# Failure amplification by a mean placement offset

## Problem

In a model of a contact etch at the wafer edge, the etch direction is tilted in the radial plane, so the bottom of each contact hole is shifted from its landing target. Let $X$ be the radial placement error of the hole bottom, positive outwards. It has mean $m$ and standard deviation $s$. A contact fails when $|X|>M$.

**(a)** Find the failure probability $P(m)$.
**(b)** Show that $P$ is smallest at $m=0$ and grows with $|m|$.
**(c)** Write the amplification $G(m)=P(m)/P(0)$ as a ratio of two integrals over the same range.
**(d)** Prove that, for $M\gg s$ and $|m|\ll M$,

$$G(m)\approx \exp\!\left(-\frac{m^2}{2s^2}\right)\cosh\!\left(\frac{Mm}{s^2}\right),$$

and bound the relative error.
**(e)** Find the leading behaviour of $G-1$ for a small offset.
**(f)** Compare $P(m)$ with the result for a centred error whose margin is reduced to $M-|m|$.
**(g)** Evaluate the results for the following model edge zone.

- Contact depth: 80 nm.
- Placement limit $M$: 8 nm.
- Number of contacts in the zone: 1000000.
- Assumed standard deviation $s$: 1.6 nm.
- Assumed tilt of the etch direction from the wafer normal, outwards: 0.7 degrees.

## Premises and conventions

1. The error is Gaussian: $X=m+sZ$, where $Z$ has the standard normal distribution and $s>0$.
2. The limits are symmetric, at $+M$ and $-M$, with $M>0$.
3. A change of $m$ leaves $s$ and $M$ unchanged.
4. The bounds are derived for $|m|<M$ in part (d) and for $0<|m|<M$ in part (f).

The standard normal density and its upper tail are

$$\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad Q(x)=\int_x^\infty \varphi(z)\,dz=\frac12\,\mathrm{erfc}\!\left(\frac{x}{\sqrt2}\right).$$

The scaled margin and the scaled offset are

$$u=\frac{M}{s},\qquad d=\frac{m}{s}.$$

Thus $ud=Mm/s^2$ and $d^2/2=m^2/(2s^2)$.

## Solution

### (a) Failure probability

Failure is the union of the events $X>M$ and $X<-M$. They are disjoint because $M>0$, so their probabilities add.

Inserting $X=m+sZ$ turns $X>M$ into $Z>(M-m)/s=u-d$. This event has probability $Q(u-d)$.

The same substitution turns $X<-M$ into $Z<-(M+m)/s=-(u+d)$. Since $\varphi$ is even, this event has probability $Q(u+d)$. Therefore

$$\boxed{P(m)=Q\!\left(\frac{M-m}{s}\right)+Q\!\left(\frac{M+m}{s}\right)}$$

For a centred error, $P(0)=2Q(u)$.

### (b) The centred error has the smallest failure probability

Replacing $m$ by $-m$ exchanges the two terms of $P$. Hence $P$ is an even function of $m$, and it suffices to study $m>0$.

From $Q'(x)=-\varphi(x)$ and the chain rule,

$$\frac{dP}{dm}=\frac1s\left[\varphi(u-d)-\varphi(u+d)\right].$$

Expanding the squares in the exponents gives

$$\varphi(u\mp d)=\varphi(u)\,e^{-d^2/2}\,e^{\pm ud}.$$

The difference of the two exponentials is $2\sinh(ud)$, so

$$\frac{dP}{dm}=\frac2s\,\varphi(u)\,e^{-d^2/2}\sinh(ud).$$

For $m>0$ every factor is positive. Thus $P$ increases with $|m|$, its minimum is at $m=0$, and $G(m)>1$ for every $m\neq0$.

### (c) Amplification as a ratio of integrals

Shift the integration variable in each tail so that both integrals start at $u$. With $z=y-d$ in the first and $z=y+d$ in the second,

$$Q(u-d)=\int_u^\infty\varphi(y-d)\,dy,\qquad Q(u+d)=\int_u^\infty\varphi(y+d)\,dy.$$

The expansion used in part (b), with $y$ in place of $u$, gives

$$\varphi(y-d)+\varphi(y+d)=2\,\varphi(y)\,e^{-d^2/2}\cosh(dy).$$

Adding the tails and dividing by $P(0)=2\int_u^\infty\varphi(y)\,dy$ yields

$$\boxed{G=e^{-d^2/2}\,\frac{\int_u^\infty\varphi(y)\cosh(dy)\,dy}{\int_u^\infty\varphi(y)\,dy}}$$

No approximation has been made. The ratio of integrals is the mean of $\cosh(dy)$ over the upper tail of the centred distribution.

### (d) Leading form and its error

Let the proposed leading form and the correction factor be

$$G_0=e^{-d^2/2}\cosh(ud),\qquad K=\frac{G}{G_0}.$$

The task is to show that $K\to1$ when $s/M\to0$ and $m/M\to0$. Since $G$ and $G_0$ are even in $d$, take $0\le d<u$.

**Step 1: measure the distance into the tail.** Put $y=u+t$ with $t\ge0$. Then

$$\varphi(u+t)=\varphi(u)\,e^{-ut-t^2/2}.$$

The factor $\varphi(u)$ cancels from the ratio in part (c). Define

$$r(x)=\int_0^\infty e^{-xt-t^2/2}\,dt.$$

The substitution $z=x+t$ in $Q(x)$ shows that $Q(x)=\varphi(x)\,r(x)$. The correction factor becomes

$$K=\frac{1}{r(u)}\int_0^\infty e^{-ut-t^2/2}\,\frac{\cosh(ud+dt)}{\cosh(ud)}\,dt.$$

**Step 2: bound the hyperbolic ratio.** The addition theorem gives

$$\frac{\cosh(ud+dt)}{\cosh(ud)}=\cosh(dt)+\tanh(ud)\sinh(dt).$$

For $d,t\ge0$ we have $0\le\tanh(ud)\le1$ and $\sinh(dt)\ge0$. The right-hand side is therefore at least $\cosh(dt)\ge1$ and at most $\cosh(dt)+\sinh(dt)=e^{dt}$.

Inserting the lower bound 1 reproduces $r(u)$ in the numerator. Inserting the upper bound $e^{dt}$ changes the exponent $-ut$ to $-(u-d)t$ and produces $r(u-d)$. Hence

$$1\le K\le\frac{r(u-d)}{r(u)}.$$

**Step 3: bound $r(x)$ from above.** For $x>0$, the inequality $e^{-t^2/2}<1$ at $t>0$ gives

$$r(x)<\int_0^\infty e^{-xt}\,dt=\frac1x.$$

**Step 4: bound $r(x)$ from below.** Define the two moments

$$r_1=\int_0^\infty t\,e^{-xt-t^2/2}\,dt,\qquad r_2=\int_0^\infty t^2e^{-xt-t^2/2}\,dt.$$

Integrating the derivative of $e^{-xt-t^2/2}$ from zero to infinity gives $-1$ on one side and $-(xr+r_1)$ on the other. Thus

$$r_1=1-xr.$$

The function $t\,e^{-xt-t^2/2}$ vanishes at both ends of the range, so the integral of its derivative is zero:

$$r-xr_1-r_2=0.$$

Eliminating $r_1$ gives

$$r_2=r-x(1-xr)=(1+x^2)\,r-x.$$

The integrand of $r_2$ is positive for $t>0$, so $r_2>0$. Consequently

$$r(x)>\frac{x}{1+x^2}.$$

**Step 5: combine the bounds.** Use Step 3 at $x=u-d>0$ and Step 4 at $x=u$:

$$\frac{r(u-d)}{r(u)}<\frac{1}{u-d}\,\frac{1+u^2}{u}=\frac{1+1/u^2}{1-d/u}.$$

Restoring the original quantities, and using evenness for negative $m$, gives for $|m|<M$

$$\boxed{1\le\frac{G(m)}{e^{-m^2/(2s^2)}\cosh(Mm/s^2)}<\frac{1+s^2/M^2}{1-|m|/M}}$$

When $s/M\to0$ and $m/M\to0$, the upper bound tends to 1. The ratio then tends to 1 as well, which proves

$$P(m)\approx P(0)\,\exp\!\left(-\frac{m^2}{2s^2}\right)\cosh\!\left(\frac{Mm}{s^2}\right).$$

The hyperbolic expression is a multiplying factor on $P(0)$. The added failure probability is $P(m)-P(0)=P(0)\,(G-1)$.

The proof sets no limit on the product $Mm/s^2$. An offset that is small compared with $M$ can therefore give a large amplification if $Mm/s^2$ is large. The lower bound also shows that the leading form does not overestimate $G$.

### (e) Small offset

Hold $u$ fixed and let $d\to0$. Since $dP/dd=s\,dP/dm$, part (b) gives

$$\frac{dP}{dd}=2\varphi(u)\,e^{-d^2/2}\sinh(ud)=2\varphi(u)\,u\,d+O(d^3).$$

Integrating from zero gives $P(m)=P(0)+\varphi(u)\,u\,d^2+O(d^4)$. Division by $P(0)=2\varphi(u)\,r(u)$ yields

$$\boxed{G-1=\frac{u}{2r(u)}\,d^2+O(d^4)}$$

The amplification thus begins quadratically in the offset. Steps 3 and 4 give $u<1/r(u)<u+1/u$, so the coefficient obeys

$$\frac{u^2}{2}<\frac{u}{2r(u)}<\frac{u^2+1}{2}.$$

Expanding the leading form of part (d) gives

$$G_0-1=\frac{u^2-1}{2}\,d^2+O(d^4).$$

The ratio of the two quadratic coefficients tends to 1 as $u\to\infty$. For $M\gg s$ the common leading result is

$$G-1\approx\frac{M^2m^2}{2s^4}\qquad\text{when}\qquad \frac{M|m|}{s^2}\ll1.$$

### (f) Comparison with a reduced centred margin

Take $0<m<M$, so that $+M$ is the nearer limit. From $Q=\varphi r$,

$$\frac{Q(u+d)}{Q(u-d)}=e^{-2ud}\,\frac{r(u+d)}{r(u-d)}<e^{-2ud}.$$

The inequality holds because the integrand of $r(x)$ decreases with $x$ at every $t>0$. Adding the nearer tail gives

$$Q(u-d)<P(m)<\left(1+e^{-2ud}\right)Q(u-d).$$

A centred error with margin $M-m$ has failure probability

$$P_{\rm red}=2Q\!\left(\frac{M-m}{s}\right).$$

Dividing $P_{\rm red}$ by the bounds on $P(m)$ gives

$$\boxed{\frac{2}{1+e^{-2Mm/s^2}}<\frac{P_{\rm red}}{P(m)}<2}$$

Subtracting the offset from both margins therefore overestimates the failure probability, by a factor below 2. The factor approaches 2 as $Mm/s^2\to\infty$, because the reduced margin counts the nearer tail twice. By evenness, the result holds for negative $m$ with $|m|$ in place of $m$.

### (g) Contact shift at the wafer edge

The hole axis is taken as straight and parallel to the tilted etch direction. The top of the hole has zero mean placement error, and every contact in the zone has the same tilt. For depth $H$ and tilt $\theta$, the right triangle formed by the hole axis and the wafer normal gives

$$m=H\tan\theta.$$

The data give $m=$ 0.977 nm. The scaled quantities are $u=$ 5, $d=$ 0.611 and $ud=$ 3.05. The two ratios that control the error bound are $s/M=$ 0.200 and $m/M=$ 0.122.

| Quantity | Value |
|---|---|
| Centred failure probability $P(0)$ | 5.73 × 10⁻⁷ |
| Failure probability with offset $P(m)$ | 5.70 × 10⁻⁶ |
| Amplification $G$ from the two tails | 9.94 |
| Leading form $G_0$ | 8.82 |
| Correction factor $K=G/G_0$ | 1.13 |
| Upper bound on $K$ | 1.18 |
| Ratio $P_{\rm red}/P(m)$ | 2.00 |

The correction factor lies between 1 and its upper bound, as part (d) requires. The leading form is below the two-tail amplification by 11.3 percent.

The mean offset $m$ is varied in the plot, with $M=$ 8 nm and $s=$ 1.6 nm held fixed, and the failure probability relative to $P(0)$ is shown on a logarithmic scale. All three curves start at 1; for a nonzero offset the leading form $G_0$ runs below the two-tail amplification $G$, and the reduced centred margin runs above it. The vertical line marks the offset of the edge zone, $m=$ 0.977 nm.

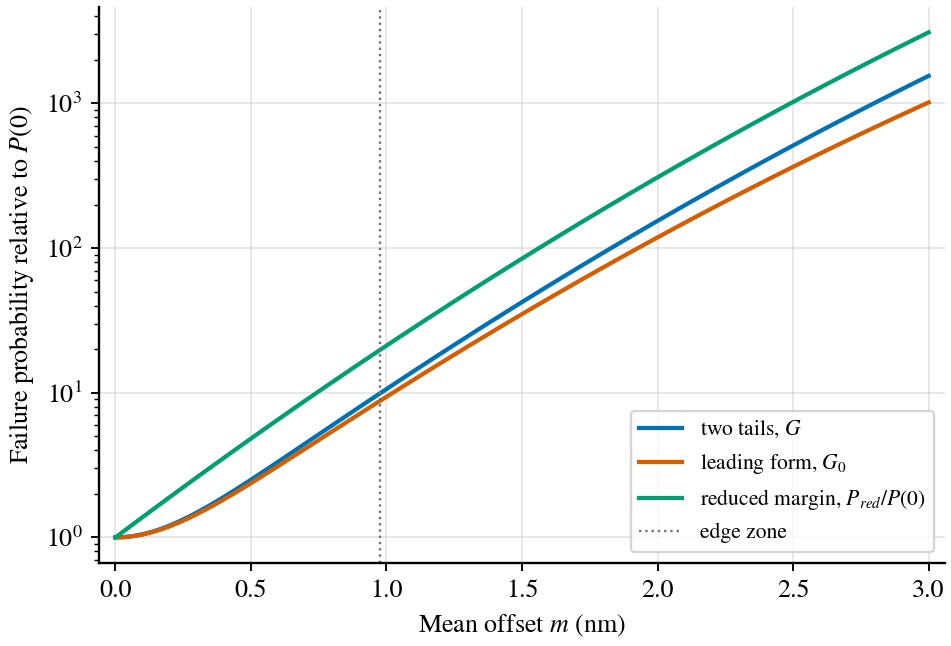

By linearity of the mean, the expected number of failures is the number of contacts times the failure probability of one contact. This step does not require independent errors. In this model zone the expected number is 0.573 without the offset and 5.70 with it. **The etch-induced shift multiplies the expected number of failed contacts by 9.94.**